# Field charging of a dielectric sphere: the Pauthenier law

A sphere of diameter $d$ and relative permittivity $\kappa$ stands in a uniform electric field of magnitude $E$, in a gas that holds ions of one polarity with number density $N$ and mobility $Z$. If the sphere is uncharged at $t=0$, its charge grows as

$$
q(t)=q_s\,\frac{t}{t+t_0},\qquad
q_s=\frac{3\kappa}{\kappa+2}\,\pi\varepsilon_0 d^2E,\qquad
t_0=\frac{4\varepsilon_0}{NeZ}.
$$

The derivation finds the field around the charged sphere, then the ion density at its surface, then the current, and finally integrates the current in time.

## Premises and conventions

SI units are used. The radius is $a=d/2$, and $e$ is the elementary charge.

1. The sphere is at rest in a gas at rest. It is a homogeneous linear dielectric with $1\le\kappa<\infty$, and the gas has permittivity $\varepsilon_0$.
2. Without the sphere the field is uniform and constant in time. At each instant the field obeys electrostatics.
3. The collected charge $q$ is spread evenly over the surface at every instant and is treated as a continuous quantity.
4. Each ion carries the charge $+e$ and drifts with velocity $Z\mathbf E$, where $\mathbf E$ is the local field. Diffusion and the image force on an ion are left out.
5. The space charge of the ions is left out of the field, so $\nabla\cdot\mathbf E=0$ in the gas.
6. At $t=0$ the ion density is $N$ everywhere outside the sphere.
7. An ion that reaches the surface gives its charge to the sphere. The sphere emits no charge.

For negative ions, the direction of the applied field and the signs of all charges are reversed. The equations below then hold for the magnitudes.

Spherical coordinates $(r,\theta)$ are centred on the sphere. The polar axis points upstream, towards the side from which the ions come. The applied field therefore points along the negative polar axis, and its potential is $Er\cos\theta$.

Two abbreviations are used:

$$
\beta=\frac{\kappa-1}{\kappa+2},\qquad p=1+2\beta=\frac{3\kappa}{\kappa+2}.
$$

Premise 1 gives $0\le\beta<1$ and hence $p\ge1$.

## Step 1: the field around the sphere

By linearity, the potential is the sum of two parts: that of an uncharged dielectric sphere in the applied field, and that of the evenly spread charge $q$ on a dielectric sphere without applied field.

**The uncharged sphere.** The applied potential is proportional to $\cos\theta$. The solutions of Laplace's equation with this angular dependence are $r\cos\theta$ and $r^{-2}\cos\theta$. The second is singular at the centre and is excluded inside. Hence

$$
\phi_{\rm out}=E\cos\theta\left(r-\frac{B}{r^2}\right),\qquad
\phi_{\rm in}=A\,r\cos\theta .
$$

The potential is continuous at $r=a$. The normal component of the electric displacement is also continuous there, because this part carries no free surface charge. These conditions read

$$
E\left(1-\frac{B}{a^3}\right)=A,\qquad
E\left(1+\frac{2B}{a^3}\right)=\kappa A .
$$

Inserting the first into the second gives

$$
1+\frac{2B}{a^3}=\kappa-\frac{\kappa B}{a^3}
\quad\Longrightarrow\quad
B=\frac{\kappa-1}{\kappa+2}\,a^3=\beta a^3,\qquad A=\frac{3E}{\kappa+2}.
$$

**The surface charge.** An evenly charged sphere has a spherically symmetric field. Gauss's law gives the radial field $q/(4\pi\varepsilon_0r^2)$ outside and zero inside. The permittivity of the sphere does not enter this part.

**The sum.** With $E_r=-\partial\phi/\partial r$ and $E_\theta=-(1/r)\,\partial\phi/\partial\theta$, the field in the gas is

$$
E_r=-E\cos\theta\left(1+\frac{2\beta a^3}{r^3}\right)+\frac{q}{4\pi\varepsilon_0r^2},
$$

$$
E_\theta=E\sin\theta\left(1-\frac{\beta a^3}{r^3}\right).
$$

At the surface the radial component becomes

$$
E_r(a,\theta)=-pE\cos\theta+\frac{q}{4\pi\varepsilon_0a^2}.
$$

This suggests the charge scale

$$
q_s=4\pi\varepsilon_0a^2\,pE=\frac{3\kappa}{\kappa+2}\,\pi\varepsilon_0d^2E,
\qquad u=\frac{q}{q_s}.
$$

In terms of $u$,

$$
E_r(a,\theta)=-pE(\cos\theta-u).
$$

For $0\le u<1$ the field points into the sphere where $\cos\theta>u$. Positive ions arrive on this cap. Where $\cos\theta<u$ the field points outwards and drives the ions away. At $u=1$ no part of the surface has an inward field, so $q_s$ is the charge at which collection ends.

The collecting cap lies on the upstream hemisphere. The even spread required by premise 3 therefore implies that charge is redistributed over the surface after it lands.

## Step 2: the ion density at the collecting surface

The current depends on the ion density just outside the cap. This density equals $N$, as the following two arguments show.

**The density is constant along an ion path.** Conservation of ions reads

$$
\frac{\partial n}{\partial t}+\nabla\cdot(nZ\mathbf E)=0 .
$$

Expanding the divergence and using $\nabla\cdot\mathbf E=0$ gives

$$
\frac{\partial n}{\partial t}+Z\mathbf E\cdot\nabla n=0 .
$$

The left side is the rate of change of $n$ seen by a point that moves with velocity $Z\mathbf E$. Thus $n$ keeps its value along each path, even while the field changes because $q$ grows.

**Each arriving path starts in the gas at $t=0$.** Consider a path that reaches the surface at time $t_1$ and angle $\theta_1$, with $\cos\theta_1>u(t_1)$. Put $x=r/a$. The radial field can be written as

$$
E_r=-E\left(1+\frac{2\beta}{x^3}\right)\bigl[\cos\theta-u\,g(x)\bigr],
\qquad
g(x)=\frac{1+2\beta}{x^2+2\beta/x}.
$$

The denominator of $g$ has the derivative

$$
\frac{d}{dx}\left(x^2+\frac{2\beta}{x}\right)=\frac{2(x^3-\beta)}{x^2},
$$

which is positive for $x\ge1$ because $\beta<1$. Since $g(1)=1$, it follows that $0<g(x)\le1$ outside the sphere.

Now follow the path backwards in time from $t_1$:

- The angular velocity is $ZE_\theta/r\ge0$, so $\theta$ was no larger at earlier times. Hence $\cos\theta\ge\cos\theta_1$.
- The sphere gains positive ions and emits none, so $q$ does not decrease in time. Hence $0\le u(t)\le u(t_1)$ at earlier times.

Together these give, at every earlier point of the path,

$$
\cos\theta-u(t)\,g(x)\;\ge\;\cos\theta_1-u(t_1)\;>\;0 .
$$

The radial velocity $ZE_r$ was therefore negative all the way. The ion was farther from the centre at every earlier time, and its path did not touch the sphere before $t_1$. The field outside is bounded, so the path goes back to a point at finite distance in the gas at $t=0$. There the density was $N$ by premise 6. Hence $n=N$ at every point of the collecting cap.

## Step 3: the current

The inward current density on the cap is $eNZ|E_r(a,\theta)|$. The area element of a ring is $2\pi a^2\sin\theta\,d\theta$. With $c=\cos\theta$, the cap extends from $c=u$ to $c=1$, and

$$
\frac{dq}{dt}=eNZ\,pE\,2\pi a^2\int_u^1(c-u)\,dc .
$$

The integral is

$$
\int_u^1(c-u)\,dc=\left[\frac{(c-u)^2}{2}\right]_u^1=\frac{(1-u)^2}{2},
$$

so that

$$
\frac{dq}{dt}=\pi a^2\,p\,eNZE\,(1-u)^2 .
$$

One factor $1-u$ reflects the shrinking range of $\cos\theta$ on the cap. The other reflects the falling inward field: its mean over the cap is $pE(1-u)/2$.

At $u=0$ the current has a direct geometric meaning. The undisturbed current density is $eNZE$, so the uncharged sphere collects the undisturbed current through an area $p\pi a^2$. This is $p$ times its geometric cross-section.

## Step 4: integration in time

Division by $q_s=4\pi\varepsilon_0a^2pE$ removes the radius, the field and the permittivity factor:

$$
\frac{du}{dt}=\frac{eNZ}{4\varepsilon_0}(1-u)^2=\frac{(1-u)^2}{t_0},
\qquad t_0=\frac{4\varepsilon_0}{NeZ}.
$$

For $u<1$ the variables separate. With $u(0)=0$,

$$
\int_0^u\frac{du'}{(1-u')^2}=\frac{1}{1-u}-1=\frac{t}{t_0}.
$$

Solving for $u$ gives

$$
u=1-\frac{1}{1+t/t_0}=\frac{t}{t+t_0},
$$

and therefore

$$
\boxed{\,q(t)=\frac{3\kappa}{\kappa+2}\,\pi\varepsilon_0d^2E\;\frac{t}{t+t_0},
\qquad t_0=\frac{4\varepsilon_0}{NeZ}\,}
$$

The solution stays below $u=1$ at every finite time, which agrees with the range used in the derivation.

## Consequences

**Size, field and permittivity.** The saturation charge is proportional to $d^2$ and to $E$. The factor $p=3\kappa/(\kappa+2)$ rises with $\kappa$, because $dp/d\kappa=6/(\kappa+2)^2>0$. It equals 1 at $\kappa=1$, and its limit for $\kappa\to\infty$ is 3.

**Time scale.** The time $t_0$ depends on the ions through the product $NZ$. It is independent of $d$, $E$ and $\kappa$: a stronger field raises the initial current and the saturation charge by the same factor. At $t=t_0$ the sphere holds half its saturation charge.

**Time to reach a given fraction.** Setting $u=f$ with $0\le f<1$ gives

$$
t_f=t_0\,\frac{f}{1-f}.
$$

Nine tenths of saturation is reached at $9t_0$. For long times the missing fraction is $1-u=t_0/(t+t_0)$, which falls as $t_0/t$ and not exponentially.

The charging law is compared here with an exponential approach, $1-e^{-t/t_0}$, which has the same initial slope and the same saturation value. Both are drawn for a sphere that starts uncharged, and in the scaled time $t/t_0$ the curves hold for every $d$, $E$, $\kappa$ and $NZ$. The exponential reaches nine tenths of saturation at 2.30 $t_0$, the charging law only at $9t_0$.

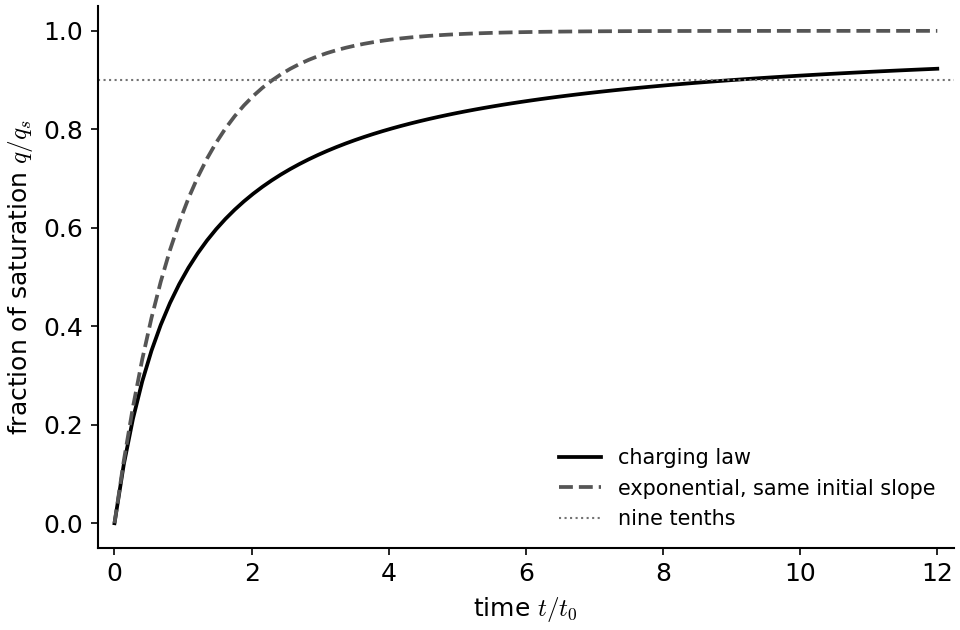

**A sphere with initial charge.** Suppose the sphere starts with $q(0)=u_0q_s$, where $0\le u_0<1$. The argument of Step 2 still holds, because it used $u\ge0$ and a charge that does not decrease. Integration from $u_0$ gives

$$
\frac{1}{1-u}=\frac{1}{1-u_0}+\frac{t}{t_0}.
$$

The saturation charge is unchanged. The initial charge acts as a head start of duration $t_0u_0/(1-u_0)$.

## Numerical illustration: a particle near an unbalanced ioniser bar

A PTFE particle of diameter 3 µm is represented by a model sphere with an assumed relative permittivity $\kappa=$ 2. The region near the unbalanced bar is modelled as a gas with positive ions alone, under the premises above. The assumed field is 2 × 10⁵ V/m, the assumed ion density is 10⁷ cm⁻³, and the assumed ion mobility is 1.5 cm²/(V s). The particle starts uncharged and is exposed for 0.5 s.

The permittivity factor is

$p=3\kappa/(\kappa+2)=$ 1.50.

The saturation charge is

$q_s=p\,\pi\varepsilon_0d^2E=$ 7.51 × 10⁻¹⁷ C,

which corresponds to 469 elementary charges. The time constant is

$t_0=4\varepsilon_0/(NeZ)=$ 0.147 s.

At the end of the exposure the fraction of saturation is

$u=t/(t+t_0)=$ 0.772,

and the charge is

$q=uq_s=$ 5.80 × 10⁻¹⁷ C,

or 362 elementary charges. In this model, nine tenths of the saturation charge would be reached after $9t_0=$ 1.33 s.